\paragraph{The statement.}
An underlayer that creates $g$ electrons per volume isotropically, and attenuates them along straight paths with the length $\Lambda$, sends
\begin{equation}\label{eq:claim}
N=\frac{g\Lambda}{4}
\end{equation}
electrons per area into the resist. This holds in the limit where $\Lambda$ is much shorter than both the thickness of the layer and its optical absorption length, for an interface that passes every electron reaching it.

\paragraph{On ``creates $g$ electrons per volume''.}
The interface is the plane $z=0$. The resist lies at $z<0$ and the underlayer at $0<z<d$, both uniform and unbounded along the interface. Extreme-ultraviolet (EUV) light comes from the resist side at normal incidence and is not reflected; $\Phi$ photons per area enter the underlayer. Let $\kappa$ be the absorption coefficient, and let each absorbed photon create on average $Y$ electrons at the place of absorption. The Beer--Lambert law gives
\begin{equation}\label{eq:source}
g(z)=g_0e^{-\kappa z},\qquad g_0=Y\kappa\Phi .
\end{equation}
The $g$ of Eq.~\eqref{eq:claim} is $g_0$, the value just inside the underlayer. The quantities $\Phi$, $g$ and $N$ are mean numbers accumulated over the exposure. Under steady illumination, $N$ divided by the exposure time is the flux.

\paragraph{On ``attenuated along straight paths''.}
An electron keeps its initial direction and survives a path of length $r$ with the probability $e^{-r/\Lambda}$. The length $\Lambda$ is measured along the path and is the same for all electrons. An electron that has been removed is not counted again and creates no others. Neither face of the layer reflects electrons, and none enter from $z>d$. The number $N$ counts the electrons that are created in the underlayer and reach $z=0$. The three lengths $\Lambda$, $d$ and $1/\kappa$ form two pure numbers, so we write
\begin{equation}\label{eq:scaled}
a=\kappa\Lambda,\qquad t=\frac{d}{\Lambda},\qquad N=\frac{g_0\Lambda}{4}\,F(a,t).
\end{equation}
The statement is then that $F\to1$ for $a\to0$ and $t\to\infty$, which we call the thick, weakly absorbing limit.

\paragraph{The smallest model: two streams.}
Let half of the electrons move towards the resist and half away from it, all on paths whose angle to the normal has the same cosine $\mu$, with $0<\mu\le1$. Let $J_+(z)$ and $J_-(z)$ be the numbers per area that cross the plane $z$ towards the resist and away from it. A slice of thickness $dz$ adds $g\,dz/2$ to each stream. The path through it has the length $dz/\mu$, so it removes the fraction $dz/(\mu\Lambda)$:
\begin{equation}\label{eq:streams}
-\frac{dJ_+}{dz}=\frac{g(z)}{2}-\frac{J_+}{\mu\Lambda},\qquad
\frac{dJ_-}{dz}=\frac{g(z)}{2}-\frac{J_-}{\mu\Lambda},
\end{equation}
with $J_+(d)=0$ and $J_-(0)=0$. The streams do not couple, because no electron changes direction. The second one takes away half of the electrons and contributes nothing to $N$. The first is
\begin{equation}\label{eq:solution}
J_+(z)=\frac{g_0\Lambda}{2}\,\frac{\mu\,e^{-\kappa z}}{1+a\mu}
\left[1-e^{-(\kappa+1/(\mu\Lambda))(d-z)}\right].
\end{equation}
At the interface $J_+(0)=\tfrac12 g_0\Lambda f(\mu)$, where, with the scaled depth $s=z/\Lambda$,
\begin{equation}\label{eq:f}
f(\mu)=\int_0^t e^{-as}e^{-s/\mu}\,ds
=\frac{\mu}{1+a\mu}\left[1-e^{-(a+1/\mu)t}\right].
\end{equation}

\paragraph{On the factor $1/4$.}
In the thick, weakly absorbing limit $f(\mu)=\mu$, so that $J_+(0)=g_0\mu\Lambda/2$. Isotropy fixes the cosine to be used. The solid angle between $\mu$ and $\mu+d\mu$ is $2\pi\,d\mu$, so among the electrons that start towards the resist $\mu$ is uniformly distributed between $0$ and $1$, with the mean $1/2$. Give the two streams this mean cosine. Their value of $F$, marked with the number of streams, is
\begin{equation}\label{eq:F2}
F_2=2f(\tfrac12)=\frac{1-e^{-(a+2)t}}{1+a/2},
\end{equation}
which tends to $1$ in the limit. The model thus gives $N=g_0\Lambda/4$. One factor $1/2$ is the share of the electrons that start towards the resist. The other is the mean projection of their paths on the normal.

\paragraph{Why one cosine can stand for all.}
Electrons with different directions do not interact, so the isotropic source is a sum of two-stream problems with uniformly distributed $\mu$:
\begin{equation}\label{eq:general}
F=2\int_0^1 f(\mu)\,d\mu .
\end{equation}
In the limit $f$ is linear, and the mean of a linear function is its value at the mean argument. The two streams and the isotropic source therefore both give $F=1$, which proves Eq.~\eqref{eq:claim}. No other cosine does this. Streams along the normal, $\mu=1$, give $g_0\Lambda/2$. Streams that reproduce the mean square cosine, $\mu=1/\sqrt3$, give $g_0\Lambda/(2\sqrt3)$, which is too large by the factor 1.15.

\paragraph{On the meaning of the length $\Lambda/4$.}
An electron created at the depth $z$ reaches the resist with the probability
\begin{equation}\label{eq:P}
P(z)=\tfrac12E_2(z/\Lambda),\qquad
E_n(s)=\int_0^1\mu^{n-2}e^{-s/\mu}\,d\mu ,
\end{equation}
where the $E_n$ are the exponential integrals. Integration over $s$ first gives
\begin{equation}\label{eq:moments}
\int_0^\infty E_2\,ds=\frac12,\qquad
\int_0^\infty sE_2\,ds=\frac13,\qquad
\int_t^\infty E_2\,ds=E_3(t).
\end{equation}
Thus $\Lambda/4$ is the area under $P(z)$: it is the thickness of a slice that creates as many electrons as cross. In the limit, the mean depth from which the crossing electrons come is the ratio of the first two integrals in Eq.~\eqref{eq:moments}, second over first, times $\Lambda$, namely $2\Lambda/3$. Their cosines have the distribution $2\mu\,d\mu$, with the mean $2/3$, because a direction draws on a depth $\mu\Lambda$. The two streams have $P=\tfrac12e^{-2z/\Lambda}$, with the same area and the same value at $z=0$, but with the mean depth $\Lambda/2$.

\paragraph{On ``much shorter''.}
Carrying out the angular integral first in Eq.~\eqref{eq:general} gives $F=2\int_0^te^{-as}E_2(s)\,ds$. Integrate twice by parts, using $E_2'=-E_1$, $E_1'=-e^{-s}/s$, $E_2(0)=1$, and $E_1(s)-E_1((1+a)s)\to\ln(1+a)$ as $s\to0$. The result is
\begin{equation}\label{eq:closed}
\begin{split}
F={}&\frac{2}{a}\left[1-e^{-at}E_2(t)\right]\\
&-\frac{2}{a^2}\left[\ln(1+a)-e^{-at}E_1(t)+E_1\big((1+a)t\big)\right].
\end{split}
\end{equation}
The deficit $1-F$ consists of the electrons lost because the light weakens with depth and of those lost because the layer ends:
\begin{equation}
1-F=2\int_0^t(1-e^{-as})E_2\,ds+2\int_t^\infty E_2\,ds .
\end{equation}
Now use $0\le1-e^{-as}\le as$, Eq.~\eqref{eq:moments}, and $e^{-t/\mu}\le e^{-t}$ in the definition of $E_3$:
\begin{equation}\label{eq:bound}
0\le1-F\le\frac{2a}{3}+2E_3(t)\le\frac{2a}{3}+e^{-t}.
\end{equation}
So $g_0\Lambda/4$ is an upper bound on $N$, and it is approached however the two limits are taken. No condition on the optical thickness $\kappa d=at$ is needed. Absorption enters the last bound linearly and thickness exponentially. For a deficit of at most 0.01, shared equally between its two terms, it suffices that $a\le$ 0.0075 and $t\ge$ 5.30. In the opposite case $t\to0$ at fixed $a$, Eq.~\eqref{eq:f} gives $f/t\to1$ for each direction. Then $N\to g_0d/2$: half of all electrons cross, whatever $\Lambda$ is.

\paragraph{Away from the limit, two streams give too many.}
Put $u(s,\mu)=\mu(1-e^{-s/\mu})$. One integration by parts turns Eq.~\eqref{eq:f} into
\begin{equation}
f(\mu)=e^{-at}u(t,\mu)+a\int_0^te^{-as}u(s,\mu)\,ds .
\end{equation}
Since $\partial^2u/\partial\mu^2=-s^2e^{-s/\mu}/\mu^3\le0$ and the weights are not negative, $f$ is concave in $\mu$. By Jensen's inequality its mean does not exceed $f(1/2)$. Together with Eq.~\eqref{eq:F2} this gives
\begin{equation}\label{eq:order}
F\le F_2\le1
\end{equation}
for every thickness and absorption coefficient.

\paragraph{Four streams give the first correction.}
For $t\to\infty$ and small $a$, $f=\mu-a\mu^2+a^2\mu^3-\dots$, so successive orders in $a$ probe successive moments of $\mu$. A single cosine cannot have both the mean $1/2$ and the mean square $1/3$. Two cosines of equal weight in each hemisphere can:
\begin{equation}\label{eq:F4}
\mu_{1,2}=\frac12\mp\frac{1}{2\sqrt3},\qquad F_4=f(\mu_1)+f(\mu_2).
\end{equation}
They also have the isotropic mean cube $1/4$. With $\mu_1+\mu_2=1$ and $\mu_1\mu_2=1/6$, the three results for $t\to\infty$ are
\begin{equation}\label{eq:series}
\begin{aligned}
F_2&=\frac{1}{1+a/2}=1-\frac a2+\frac{a^2}{4}-\dots,\\
F_4&=\frac{6+2a}{6+6a+a^2}=1-\frac{2a}{3}+\frac{a^2}{2}-\frac{7a^3}{18}+\dots,\\
F&=\frac{2\,[a-\ln(1+a)]}{a^2}=1-\frac{2a}{3}+\frac{a^2}{2}-\frac{2a^3}{5}+\dots
\end{aligned}
\end{equation}
Two streams reproduce the leading term. Four streams reproduce the terms through $a^2$, and with the mean square cosine they also reproduce the mean depth of origin $2\Lambda/3$.

\paragraph{On ``passes every electron''.}
For this comment, let the potential energy rise by a step $U$ on entering the resist. Let the electrons be classical, with the same mass on both sides and the kinetic energy $\varepsilon$ on arrival, where $0\le U\le\varepsilon$. Momentum along the interface is conserved, so an electron passes if $\varepsilon\mu^2>U$. The others are reflected into the underlayer and do not return. In the thick, weakly absorbing limit
\begin{equation}\label{eq:step}
N=\frac{g_0\Lambda}{2}\int_{\sqrt{U/\varepsilon}}^1\mu\,d\mu
=\frac{g_0\Lambda}{4}\left(1-\frac U\varepsilon\right).
\end{equation}
The two streams instead give $g_0\Lambda/4$ for $U<\varepsilon/4$ and zero above it. The cut in angle destroys the linearity in $\mu$ on which their agreement rested. From here on $U=0$ again.

\paragraph{Numbers for an iodine-containing organic layer.}
Take a model in which the absorption of an organic host and that of iodine atoms add:
\begin{equation}\label{eq:kappa}
\kappa=\kappa_{\mathrm h}+n_{\mathrm I}\sigma_{\mathrm I}.
\end{equation}
The assumed parameters are the host coefficient $\kappa_{\mathrm h}=$ 0.004 nm$^{-1}$, the iodine density $n_{\mathrm I}=$ 4 nm$^{-3}$, the absorption cross section per iodine atom $\sigma_{\mathrm I}=$ 0.002 nm$^2$, the yield $Y=$ 2 and the attenuation length $\Lambda=$ 2 nm. All numbers below belong to this model. Let a dose $D=$ 30 mJ/cm$^2$ at the wavelength $\lambda=$ 13.5 nm enter a layer of thickness $d=$ 10 nm.

The photon energy is $hc/\lambda=$ 91.8 eV, and $\Phi=D\lambda/(hc)=$ 20.4 nm$^{-2}$. The absorption length is $1/\kappa=$ 83.3 nm, so $a=$ 0.024. Equation~\eqref{eq:source} gives $g_0=$ 0.489 nm$^{-3}$, and hence
\begin{equation}
\frac{g_0\Lambda}{4}= 0.245\ \mathrm{nm}^{-2}.
\end{equation}
Equations~\eqref{eq:F2}, \eqref{eq:F4} and \eqref{eq:closed} give the following values for this thickness and for others. The last row is Eq.~\eqref{eq:series}, and the last column uses the isotropic $F$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$d$ (nm) & $t$ & $F_2$ & $F_4$ & $F$ & $N$ (nm$^{-2}$)\\
\hline
1 & 0.5 & 0.6290 & 0.5591 & 0.5541 & 0.136\\
2 & 1.0 & 0.8576 & 0.7698 & 0.7741 & 0.189\\
4 & 2.0 & 0.9709 & 0.9258 & 0.9280 & 0.227\\
10 & 5.0 & 0.9881 & 0.9831 & 0.9828 & 0.240\\
$\infty$ & $\infty$ & 0.9881 & 0.9843 & 0.9843 & 0.241\\
\hline
\end{tabular}
\end{center}

Each row obeys Eq.~\eqref{eq:order}, and in each row four streams lie closer to $F$ than two. At $d=$ 10 nm the count falls short of $g_0\Lambda/4$ by 1.72\,\%, against the bound $2a/3+2E_3(t)$ of 1.78\,\% from Eq.~\eqref{eq:bound}. The absorption term is the larger part of this bound. Of the $Y\Phi(1-e^{-\kappa d})$ electrons per area created in that layer, 5.21\,\% cross.

The ordering $F\le F_2\le1$ of Eq.~\eqref{eq:order} is seen over a continuous range of thickness in the figure, which shows $F$, $F_2$ and $F_4$ against $t$ at fixed $a=$ 0.024. Two streams overshoot most where $d$ is comparable to $\Lambda$, while four streams stay close to the isotropic result throughout. With growing thickness all three curves level off slightly below $1$, because the light weakens with depth; $F$ tends to 0.9843.

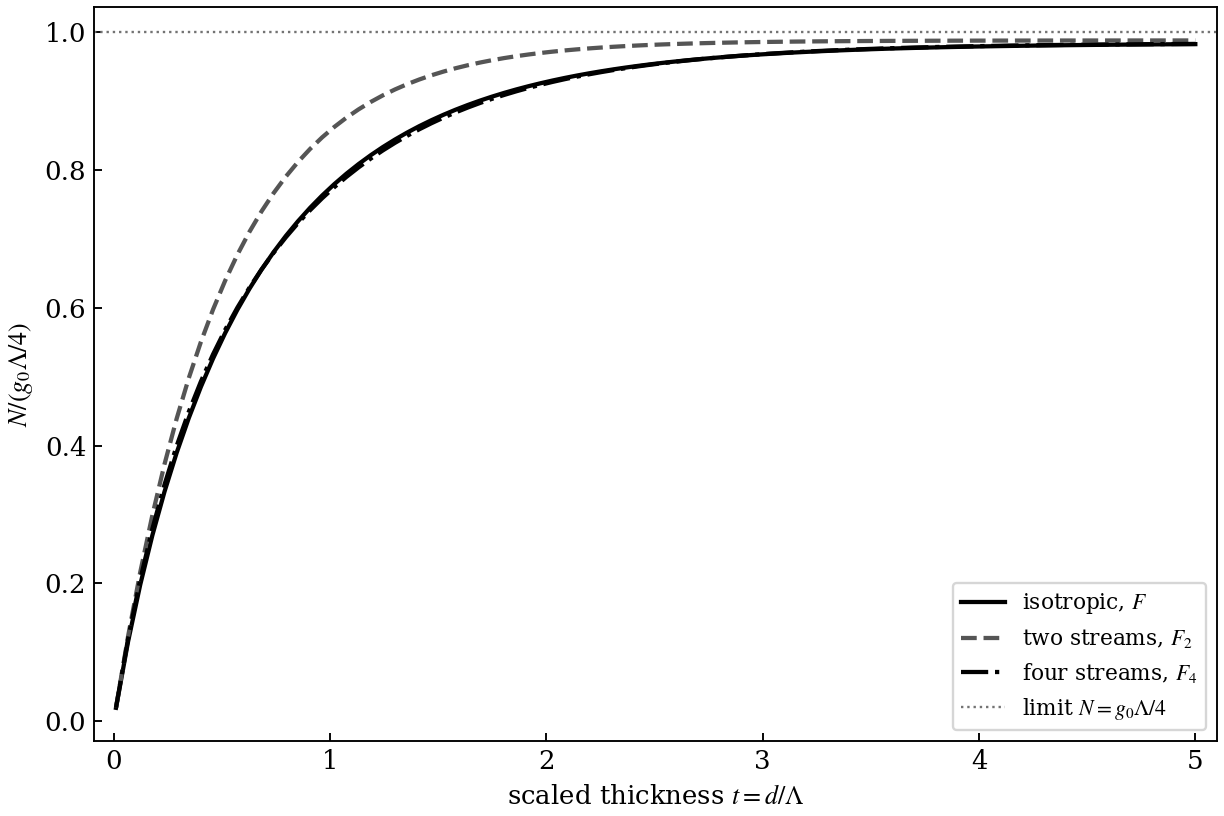

\paragraph{What the iodine changes.}
At fixed $Y$, $\Lambda$ and $\Phi$, Eq.~\eqref{eq:claim} makes $N$ proportional to $\kappa$. It predicts that the iodine raises $N$ over that of the bare host by the factor $\kappa/\kappa_{\mathrm h}=$ 3. Equation~\eqref{eq:closed} at $d=$ 10 nm gives the smaller factor 2.97, because stronger absorption also dims the light within the depth from which electrons escape. For a thick layer, $g_0\Lambda=Y\Phi a$ and Eq.~\eqref{eq:series} give
\begin{equation}
N=\frac{Y\Phi}{2}\left[1-\frac{\ln(1+a)}{a}\right].
\end{equation}
This is $Y\Phi a/4$ to first order in $a$ and tends to $Y\Phi/2$ for $a\to\infty$, where all electrons are created at the interface and half of them start towards the resist.

\paragraph{On ``into the resist'': crossing and net gain.}
The resist also sends electrons the other way. Let it be a half-space that creates $g_{\mathrm r}$ electrons per volume, uniformly and isotropically, with the same $\Lambda$, and take the underlayer in the thick, weakly absorbing limit. At the distance $x=-z$ inside the resist, a stream from the underlayer has fallen to $\tfrac12g_0\mu\Lambda e^{-x/(\mu\Lambda)}$. The number removed from it per volume is minus the derivative, $\tfrac12g_0e^{-x/(\mu\Lambda)}$, whose mean over $\mu$ is $\tfrac12g_0E_2(x/\Lambda)$.

If both half-spaces created $g_{\mathrm r}$, the density of removals would be $g_{\mathrm r}$ everywhere, since the system would be uniform and each electron is removed once. The underlayer adds the source $g_0-g_{\mathrm r}$ to this case. By superposition the density of removals in the resist is
\begin{equation}\label{eq:net}
n(x)=g_{\mathrm r}+\frac{g_0-g_{\mathrm r}}{2}E_2(x/\Lambda),\qquad
\int_0^\infty(n-g_{\mathrm r})\,dx=\frac{(g_0-g_{\mathrm r})\Lambda}{4}.
\end{equation}
The resist has a net gain if $g_0>g_{\mathrm r}$ and a net loss if $g_0<g_{\mathrm r}$. Two streams replace $E_2(x/\Lambda)$ by $e^{-2x/\Lambda}$ and give the same net number and the same $n(0)$.

With an assumed resist absorption coefficient $\kappa_{\mathrm r}=$ 0.005 nm$^{-1}$ and the same $Y$ and $\Phi$, the resist creates $g_{\mathrm r}=Y\kappa_{\mathrm r}\Phi=$ 0.204 nm$^{-3}$. Against the 0.245 electrons per nm$^2$ that enter it, its net gain is 0.143 per nm$^2$. The density of removals at the interface is 1.70 times that deep in the resist, and the fraction $1-2E_3(1)=$ 0.781 of the excess lies within one attenuation length of the interface.